\section*{Quasi-ballistic base transport by the flux method}

The lines under comment are the collector current density and the base transit time of an npn heterojunction bipolar transistor,
\begin{equation}
J_C=\frac{q\,n_{B0}\,e^{qV_{BE}/kT}}{W_B/D_n+1/v_R},\qquad
\tau_B=\frac{W_B^2}{2D_n}+\frac{W_B}{2v_R},
\label{eq:claim}
\end{equation}
with $D_n=v_R\lambda$. The first contains $1/v_R$, the second $1/(2v_R)$. The comments below show where the factor 2 comes from and what happens when it is dropped.

\paragraph{Comment 1: premises and symbols.}
The base extends from $x=0$ (emitter edge) to $x=W_B$ (collector edge). Here $q>0$ is the elementary charge, $J_C$ is the magnitude of the electron current density, and $n_{B0}$ is the equilibrium electron density in the base. The premises are a steady state, no electric field and no recombination in the base, Boltzmann statistics, and a parabolic isotropic band of mass $m$. The abbreviation
\begin{equation}
n^*=n_{B0}\,e^{qV_{BE}/kT}
\end{equation}
is the density that the base edge would have in full equilibrium with the emitter. The velocity $v_R$ is the one-way flux per unit of total density in equilibrium:
\begin{equation}
v_R=\int_0^\infty v_x f(v_x)\,dv_x=\sqrt{\frac{kT}{2\pi m}},\qquad
f(v_x)=\sqrt{\frac{m}{2\pi kT}}\;e^{-mv_x^2/2kT}.
\label{eq:vr}
\end{equation}
The emitter therefore sends the flux $n^*v_R$ into the base. The collector removes every electron that reaches $x=W_B$ and sends none back. The transit time is the stored electron number per area divided by the net flux $F=J_C/q$:
\begin{equation}
\tau_B=\frac{1}{F}\int_0^{W_B}n(x)\,dx .
\label{eq:taudef}
\end{equation}

\paragraph{Comment 2: a WRONG attempt, with one velocity in both formulas.}
\textbf{The transit time reached in this comment is false.} The attempt starts from the diffusion law $F=-D_n\,dn/dx$ and sets $n(0)=n^*$. At the collector edge it lets the electrons leave with the velocity $v_R$:
\begin{equation}
F=v_R\,n(W_B)\qquad\textbf{(wrong)}.
\label{eq:fault}
\end{equation}
Since $F$ is constant, the profile is linear:
\begin{equation}
n_{\rm wrong}(x)=\frac{F}{v_R}+\frac{F\,(W_B-x)}{D_n}\qquad\textbf{(wrong)}.
\label{eq:nwrong}
\end{equation}
At $x=0$ this must equal $n^*$, so
\begin{equation}
F=\frac{n^*}{W_B/D_n+1/v_R}.
\label{eq:fluxwrong}
\end{equation}
Multiplied by $q$, this agrees with the current in (\ref{eq:claim}). The agreement lends the profile a credit it has not earned. Integration of (\ref{eq:nwrong}) gives
\begin{equation}
\tau_{\rm wrong}=\frac{W_B^2}{2D_n}+\frac{W_B}{v_R}\qquad\textbf{(wrong)}.
\label{eq:tauwrong}
\end{equation}

\paragraph{Comment 3: the symptom.}
Let $\lambda\to\infty$ at fixed $W_B$. Then $D_n\to\infty$, and (\ref{eq:tauwrong}) tends to $W_B/v_R$. Without scattering, the transit time also follows without any diffusion law. An electron of velocity $v_x$ needs the time $W_B/v_x$, and electrons enter in proportion to $v_xf(v_x)$. The mean time is
\begin{equation}
\frac{\int_0^\infty (W_B/v_x)\,v_xf\,dv_x}{\int_0^\infty v_xf\,dv_x}
=\frac{W_B\cdot\frac12}{v_R}=\frac{W_B}{2v_R}.
\label{eq:balltime}
\end{equation}
The attempt gives twice this value.

The density shows the same fault. In this limit (\ref{eq:nwrong}) and (\ref{eq:fluxwrong}) give the density $n^*$ throughout the base. But the emitter supplies the forward-moving half of a Maxwellian, whose density is $n^*/2$, and no electron moves backward. Half of the attempt's electrons have no source.

\paragraph{Comment 4: the faulty line.}
The fault is (\ref{eq:fault}). The velocity $v_R$ converts a \emph{total} equilibrium density into a one-way flux, and half of that density moves the other way. At the collector edge there is no backward half. The mean velocity of the forward half is its flux divided by its own density:
\begin{equation}
\frac{\int_0^\infty v_xf\,dv_x}{\int_0^\infty f\,dv_x}=\frac{v_R}{1/2}=2v_R .
\label{eq:two}
\end{equation}
The exit condition is therefore $F=2v_R\,n(W_B)$.

Changing this line alone does not finish the repair. With $n(0)=n^*$ kept, the exit velocity $2v_R$ gives
\begin{equation}
F_{\rm half}=\frac{n^*}{W_B/D_n+1/(2v_R)}\qquad\textbf{(wrong)},
\label{eq:half}
\end{equation}
which tends to $2n^*v_R$ for $\lambda\to\infty$. That is twice the flux that enters. The condition $n(0)=n^*$ has to go as well: it presumes a backward half in equilibrium with the emitter, while the backward electrons at $x=0$ are those that the base has returned.

\paragraph{Comment 5: the mended derivation, fluxes first.}
Let $F_+(x)$ and $F_-(x)$ be the forward and backward fluxes, both counted positive. The backscattering length $\lambda$ is defined by the statement that a fraction $dx/\lambda$ of either flux is reversed in a slice $dx$. It is taken to be the same for both directions and independent of $x$. The forward flux loses $F_+dx/\lambda$ and gains $F_-dx/\lambda$. The backward flux obeys the mirrored balance along $-x$:
\begin{equation}
\frac{dF_+}{dx}=\frac{F_--F_+}{\lambda},\qquad
-\frac{dF_-}{dx}=\frac{F_+-F_-}{\lambda}.
\label{eq:flux}
\end{equation}
The two slopes are equal, so $F=F_+-F_-$ is constant and each slope is $-F/\lambda$. With $F_-(W_B)=0$,
\begin{equation}
F_-(x)=F\,\frac{W_B-x}{\lambda},\qquad
F_+(x)=F\left(1+\frac{W_B-x}{\lambda}\right).
\label{eq:sol}
\end{equation}
The entering flux is $F_+(0)=n^*v_R$. The transmission of the base is thus
\begin{equation}
\mathcal T=\frac{F}{F_+(0)}=\frac{\lambda}{\lambda+W_B},
\label{eq:trans}
\end{equation}
and the current is
\begin{equation}
J_C=q\,n^*v_R\,\mathcal T=\frac{q\,n^*}{W_B/(v_R\lambda)+1/v_R}.
\label{eq:current}
\end{equation}
No density has been needed so far, and $2v_R$ has not appeared.

\paragraph{Comment 6: the density, where $2v_R$ enters.}
As a further premise, each one-way flux keeps the thermal velocity distribution of its own half. By (\ref{eq:two}) both halves then move with mean speed $2v_R$, and
\begin{equation}
n(x)=\frac{F_+(x)+F_-(x)}{2v_R}
=\frac{F}{2v_R}+\frac{F\,(W_B-x)}{v_R\lambda}.
\label{eq:n}
\end{equation}
Its derivative is $dn/dx=-F/(v_R\lambda)$. This is the diffusion law with $D_n=v_R\lambda$. The factor 2 cancels here: the sum $F_++F_-$ has the slope $-2F/\lambda$, and the division by $2v_R$ removes the 2. With this $D_n$, (\ref{eq:current}) is the first formula of (\ref{eq:claim}). Integrating (\ref{eq:n}) and dividing by $F$ gives the second:
\begin{equation}
\tau_B=\frac{W_B^2}{2D_n}+\frac{W_B}{2v_R}=\frac{W_B}{2v_R\,\mathcal T}.
\label{eq:tau}
\end{equation}
For $\lambda\to\infty$ the results become $J_C=q\,n^*v_R$ and $\tau_B=W_B/(2v_R)$, in agreement with (\ref{eq:balltime}).

\paragraph{Comment 7: why the wrong profile gave the right current.}
At the two edges (\ref{eq:n}), together with (\ref{eq:current}), gives
\begin{equation}
n(0)=n^*-\frac{F}{2v_R},\qquad n(W_B)=\frac{F}{2v_R}.
\label{eq:edges}
\end{equation}
The term $1/v_R$ in the current is the sum of two equal contributions $1/(2v_R)$, one from each edge. The attempt placed both at the collector edge. The sum, and with it the current, stayed the same, but the whole profile was raised by $F/(2v_R)$.

The edges also supply a quick check. Their densities add up to $n^*$, and the profile is linear, so the stored charge per area is
\begin{equation}
Q_B=J_C\,\tau_B=\tfrac12\,q\,n^*W_B ,
\label{eq:charge}
\end{equation}
whatever the value of $\lambda$. Scattering lowers the current and lengthens the transit time by the same factor. The attempt has $J_C\tau_{\rm wrong}=\tfrac12 q\,n^*W_B(1+\mathcal T)$ and fails this check for every finite $\lambda$.

\paragraph{Comment 8: the size of the error.}
The difference between (\ref{eq:tauwrong}) and (\ref{eq:tau}) is $W_B/(2v_R)$. Relative to the mended time this is
\begin{equation}
\frac{\tau_{\rm wrong}-\tau_B}{\tau_B}=\mathcal T=\frac{\lambda}{\lambda+W_B}.
\label{eq:err}
\end{equation}
The relative error equals the transmission. It grows as the base becomes more ballistic, and the mass and the temperature enter it through $\lambda$ alone.

Take a model of an In$_{0.53}$Ga$_{0.47}$As base with $W_B=20$~nm at 300~K. The effective mass is assumed to be 0.04 free-electron masses and the backscattering length is assumed to be 50~nm, so the numbers below belong to the model. Equation (\ref{eq:vr}) gives $v_R=135$~km/s, hence $D_n=67.3$~cm$^2$/s and $\mathcal T=0.714$. The three versions compare as follows.

\begin{center}
\begin{tabular}{lcc}
Version & $F/(n^*v_R)$ & transit time (fs)\\
\hline
$v_R$ in both formulas (wrong) & 0.714 & 178\\
$2v_R$ in both formulas (wrong) & 1.11 & 104\\
mended & 0.714 & 104
\end{tabular}
\end{center}

The attempt overstates the transit time by 74.3~fs, or 71.4\,\%. The half repair (\ref{eq:half}) has the right time but overstates the current by 55.6\,\%. Its transmission exceeds 1, so more electrons would leave this base than enter it.

\paragraph{Comment 9: reading $\lambda$ back from a transit time.}
Solved for the backscattering length, the mended and the wrong formula read
\begin{equation}
\lambda=\frac{W_B}{2v_R\tau_B/W_B-1},\qquad
\lambda_{\rm wrong}=\frac{W_B}{2v_R\tau_B/W_B-2}.
\label{eq:back}
\end{equation}
With the mended time from the table, the first returns 50~nm, the value put in. The second returns $-33.3$~nm. A negative length signals that the given time is shorter than $W_B/v_R$, the smallest time that the wrong formula allows. By (\ref{eq:tau}) this happens whenever $\mathcal T>1/2$, that is, for every base with $W_B<\lambda$.

The mended transit time (\ref{eq:tau}) is compared with the wrong one (\ref{eq:tauwrong}) in the figure as $\lambda$ varies, with $W_B=20$~nm, 300~K and a mass of 0.04 free-electron masses held fixed. The two curves run close together for $\lambda\ll W_B$ and separate as the base becomes ballistic, where the wrong time levels off at $W_B/v_R$ and the mended time at half that value. The mended curve passes below $W_B/v_R$ at $\lambda=W_B$, and from there on the wrong formula has no positive $\lambda$ to return.

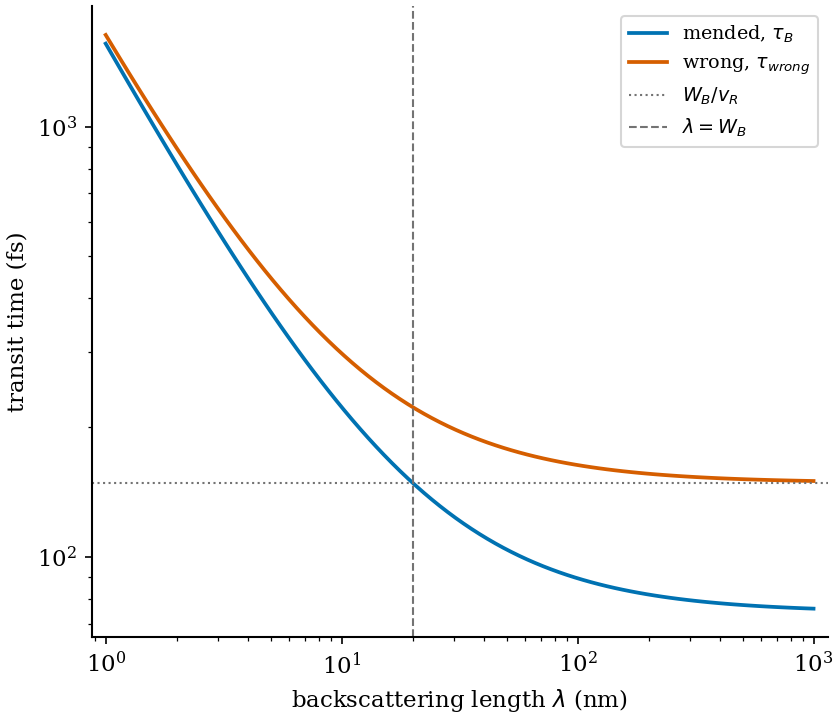

